Lecturer: Here is the problem. A resist line printed by EUV exposure runs along y. Its local width W(y) is modelled as a stationary Gaussian random process with mean w = 16 nm, standard deviation s = 1 nm and covariance

C(y) = ⟨[W(y₀) − w][W(y₀ + y) − w]⟩ = s²ρ(y), with ρ(y) = exp(−y²/ξ²),

where ξ = 15 nm and the angle brackets denote the ensemble average. The line is taken to be broken wherever W lies below a critical width wc, for which we assume the model value 10 nm. Each connected stretch with W < wc counts as one break.

(a) Derive the mean number ν of breaks per unit length and evaluate it.
(b) Find the mean length of a break.
(c) Bound the probability that a line of length L = 10 cm is broken somewhere.
(d) Find the value of s that lowers ν to a target νₜ = 0.001 m⁻¹ with the other data fixed.

Student: Is s the roughness of an edge or of the width? And is it one standard deviation or three?

Lecturer: It is one standard deviation of the width. The length ξ is the separation at which the correlation has fallen to 1/e. Gaussian means that the widths at any finite set of points are jointly Gaussian, far tails included. We measure the margin against pinching in units of s:

u = (w − wc)/s = (16 nm − 10 nm)/(1 nm) = 6.0.

We also need the standard normal density φ(z) = exp(−z²/2)/√(2π) and its tail Q(u), the integral of φ(z) from u to ∞.

Student: Then I can do (a) in one line. The probability that the width at a given point is below wc is Q(u) = 9.87 × 10⁻¹⁰. I cut the line into cells one correlation length long and give each cell that probability. That makes Q(u)/ξ = 0.0658 breaks per metre.

Lecturer: Q(u) is the mean fraction of the length that is broken. To turn a broken fraction into a number of breaks you must divide by the mean length of a break. You have set that length equal to ξ, whereas part (b) asks us to find it. We can count breaks without knowing their length. Walk along the line toward increasing y: every break begins at one point where W falls through wc, and every such downward crossing begins one break. So ν is the mean number of downward crossings per unit length.

Student: A jagged profile could cross wc endlessly often in a short stretch, or it could touch wc without crossing. Why is there anything to count?

Lecturer: Look at the slope over a step Δ. The difference quotient [W(y + Δ) − W(y)]/Δ has mean zero and variance

2[C(0) − C(Δ)]/Δ² = 2s²[1 − ρ(Δ)]/Δ².

For our correlation, 1 − ρ(Δ) = Δ²/ξ² − …, so the variance has a finite limit as Δ → 0. The slope V = dW/dy therefore has the variance

σ² = −C″(0) = 2s²/ξ².

This gives σ = √2 s/ξ = 0.0943, a pure number, since it is nanometres of width per nanometre of length. A Gaussian process with an infinitely differentiable covariance has smooth profiles. For a continuously differentiable profile whose value has a bounded probability density, Bulinskaya's lemma says that touching a given level with zero slope has probability zero. Each meeting with wc is then a true crossing.

Student: Would an exponential correlation with the same ξ do as well?

Lecturer: With ρ = exp(−|y|/ξ), the same variance behaves as 2s²/(ξΔ) for small Δ and diverges. A finite σ is a premise of our count, and it comes from the parabolic top of ρ.

Now we build a counter. If W crosses wc at the point yₖ with slope Vₖ, then near that point δ(W(y) − wc) = δ(y − yₖ)/|Vₖ|, where δ is the Dirac delta function. Multiplying by |V| makes each crossing contribute 1 to an integral over y. Multiplying also by the step function H(−V), which is 1 for negative V and 0 otherwise, selects the downward crossings. Their number in a length L is

N = ∫ δ(W(y) − wc) |V(y)| H(−V(y)) dy, with y from 0 to L.

Rice's theorem, which holds for a stationary Gaussian process with finite σ, lets us average under the integral. By stationarity the average of the integrand is the same at every y. If p(W, V) is the joint density of width and slope at one point, then

ν = ⟨N⟩/L = ∫ |v| p(wc, v) dv, with v from −∞ to 0.

Student: I object to the factor |v|. A steep crossing and a shallow crossing each make one break. Why should the steep one get more weight?

Lecturer: Because p describes a point picked at random along the line, and a steep profile spends less length near wc. A profile with negative slope v crosses within the next dy if its width now lies between wc and wc + |v| dy. That window has the size |v| dy, and its probability is p(wc, v)|v| dy per unit of slope. The factor is what makes both of your crossings count once.

Student: Then we need the joint density, and width and slope cannot be independent. One is the derivative of the other.

Lecturer: At the same point they are independent. Differentiating the covariance with respect to the separation gives

⟨[W(y₀) − w] V(y₀ + y)⟩ = C′(y) = −(2s²y/ξ²) exp(−y²/ξ²).

This is nonzero at a finite separation, which is the dependence you have in mind, but it vanishes at y = 0. Differentiation is linear, so W and V are jointly Gaussian, and jointly Gaussian variables with zero covariance are independent. Hence

p(wc, v) = [exp(−u²/2)/(√(2π) s)] × [exp(−v²/(2σ²))/(√(2π) σ)].

The first bracket comes out of the integral over v. The integral of |v| exp(−v²/(2σ²)) over negative v is σ², so the second bracket contributes σ/√(2π). Together they give

ν = [σ/(2πs)] exp(−u²/2).

Inserting σ = √2 s/ξ, we have the break density:

ν = [√2/(2πξ)] exp[−(w − wc)²/(2s²)].

Student: The roughness has dropped out of the prefactor. A rougher line has steeper slopes, so should it not cross more often?

Lecturer: Its slopes grow in proportion to s, but its widths spread over a range that also grows in proportion to s, and the two factors cancel. The prefactor ν₀ = √2/(2πξ) is the density of downward crossings of the mean width, as you see by setting u = 0. Stretching the whole profile about its mean moves none of those crossings. With our data,

ν₀ = √2/(2π × 15 nm) = 0.0150 nm⁻¹,

exp(−u²/2) = 1.52 × 10⁻⁸,

ν = 0.0150 nm⁻¹ × 1.52 × 10⁻⁸ = 2.29 × 10⁻¹⁰ nm⁻¹ = 0.229 m⁻¹.

That answers (a). The model line has on average one break in 4.38 m.

Student: That is 3.47 times my cell estimate. Where did I lose the breaks?

Lecturer: Part (b) shows it. In a length L the mean broken length is Q(u)L and the mean number of breaks is νL. We define the mean length of a break as their ratio:

ℓ = Q(u)/ν = 9.87 × 10⁻¹⁰/(2.29 × 10⁻¹⁰ nm⁻¹) = 4.32 nm.

This is shorter than ξ, and the factor between our two answers is ξ/ℓ. To see how ℓ depends on the margin, note that z/u > 1 inside the tail integral. Therefore Q(u) is less than the integral of (z/u)φ(z) from u to ∞, which is φ(u)/u. Dividing by ν cancels the exponential and leaves

ℓ < √π ξ/u = 4.43 nm.

Your estimate thus falls short by a factor greater than u/√π, and this factor grows without bound as the margin increases.

Student: I still distrust a delta function multiplied by a slope. Can you get the same number from widths alone?

Lecturer: Sample the width at points a distance Δ apart. Let P(Δ) be the probability that one sample lies above wc and the next lies below. Such a pair encloses at least one downward crossing, so P(Δ)/Δ cannot exceed ν. If our count is right, it must approach ν as Δ shrinks.

Write Z = (W − w)/s and r = ρ(Δ). Let the second sample have Z = −(u + t) with t > 0. By the conditioning rule for two jointly Gaussian variables, the first sample is then Gaussian with mean −r(u + t) and variance 1 − r². We take the probability that it exceeds −u and integrate over the depth t:

P(Δ) = ∫ φ(u + t) Q([rt − (1 − r)u]/√(1 − r²)) dt, with t from 0 to ∞.

No slope appears here. Numerical integration gives:

Δ = 15 nm: P/Δ = 0.0658 m⁻¹, or 0.2878 of ν.
Δ = 5 nm: P/Δ = 0.168 m⁻¹, or 0.7364 of ν.
Δ = 1.5 nm: P/Δ = 0.221 m⁻¹, or 0.9692 of ν.
Δ = 0.15 nm: P/Δ = 0.228 m⁻¹, or 0.9997 of ν.

The finest step agrees with the Rice formula to better than one part in a thousand. The coarsest step, Δ = ξ, reproduces your cell estimate equally well. You were inspecting one point per cell and missing the breaks that fit between the points.

Student: All right. But nowhere have you used that breaks are rare. And for (c) I want a probability, while ν gives a mean number. What if the breaks come in clusters?

Lecturer: With our definition of a break, the mean number needs no rarity, and an upper bound on the probability needs no independence. If the line is broken somewhere, either it is already below wc at y = 0 or it has at least one downward crossing. Since N is a non-negative integer, the probability of N ≥ 1 is at most ⟨N⟩. Adding the two possibilities gives

Prob(broken) ≤ Q(u) + νL.

Here νL = 0.229 m⁻¹ × 0.100 m = 0.0229, so the probability is at most 2.29 %, whether the breaks cluster or not. That answers (c).

Rarity enters if you want the distribution of N. For a stationary Gaussian process with finite σ and with ρ(y) ln y → 0 at large y, the Poisson limit theorem for level crossings says that N becomes Poisson distributed as u → ∞ at fixed νL. Our correlation meets both conditions. If we adopt Poisson statistics at our finite u as a further premise, the probability that at least one break begins within the line is

1 − exp(−νL) = 2.26 %,

which lies below the bound.

Student: For (d) the density has to fall by a factor of 229. Surely that takes a far smoother line.

Lecturer: Solve for the margin and see. The prefactor does not contain s, so the condition νₜ = ν₀ exp(−uₜ²/2) gives

uₜ = √[2 ln(ν₀/νₜ)], with ν₀/νₜ = (1.50 × 10⁷ m⁻¹)/(0.001 m⁻¹) = 1.50 × 10¹⁰.

Thus uₜ = 6.85, and the required standard deviation is

sₜ = (w − wc)/uₜ = (6.0 nm)/6.85 = 0.876 nm.

That is a reduction of 12.4 %. The leverage follows from differentiating ln ν = ln ν₀ − (w − wc)²/(2s²):

∂ ln ν/∂ ln s = u² = 36, while ∂ ln ν/∂ ln ξ = −1.

Student: Could I leave s alone and change the width or the correlation length?

Lecturer: Either one reaches the target. At fixed s, ξ and wc, the mean width would have to be wc + uₜs = 16.8 nm. At fixed w, s and wc, the correlation length would have to be ξν/νₜ = 3430 nm. That second route leaves the broken fraction Q(u) unchanged, because Q(u) does not contain ξ. The breaks become fewer and longer by the same factor.

Student: The same leverage worries me, because wc was assumed. How much does the answer to (a) depend on it?

Lecturer: Differentiating again gives ∂ ln ν/∂wc = u/s = 6.0 nm⁻¹. With wc = 9.0 nm the formula yields 3.44 × 10⁻⁴ m⁻¹, and with wc = 11 nm it yields 55.9 m⁻¹. So our numbers belong to the model. They rest on a stationary width that is Gaussian out to the critical value, on the correlation exp(−y²/ξ²), and on a sharp breaking threshold at the assumed 10 nm. Under these premises the line has 0.229 breaks per metre with a mean length of 4.32 nm. A length of 10 cm is broken with a probability of at most 2.29 %, and the target density requires s = 0.876 nm.

How far would that required roughness move if the critical width were different? The plot shows ν against s on a logarithmic scale for three values of wc, with w = 16 nm and ξ = 15 nm held fixed. The curves lie orders of magnitude apart, but they are so steep that their crossing with the target νₜ moves only from 0.876 nm to 0.730 nm for wc = 11 nm, and to 1.02 nm for wc = 9.0 nm.

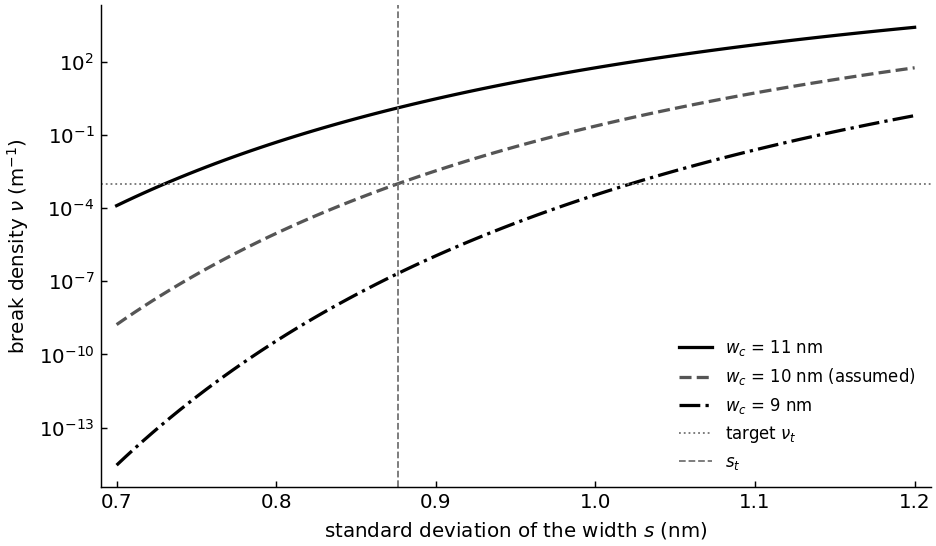

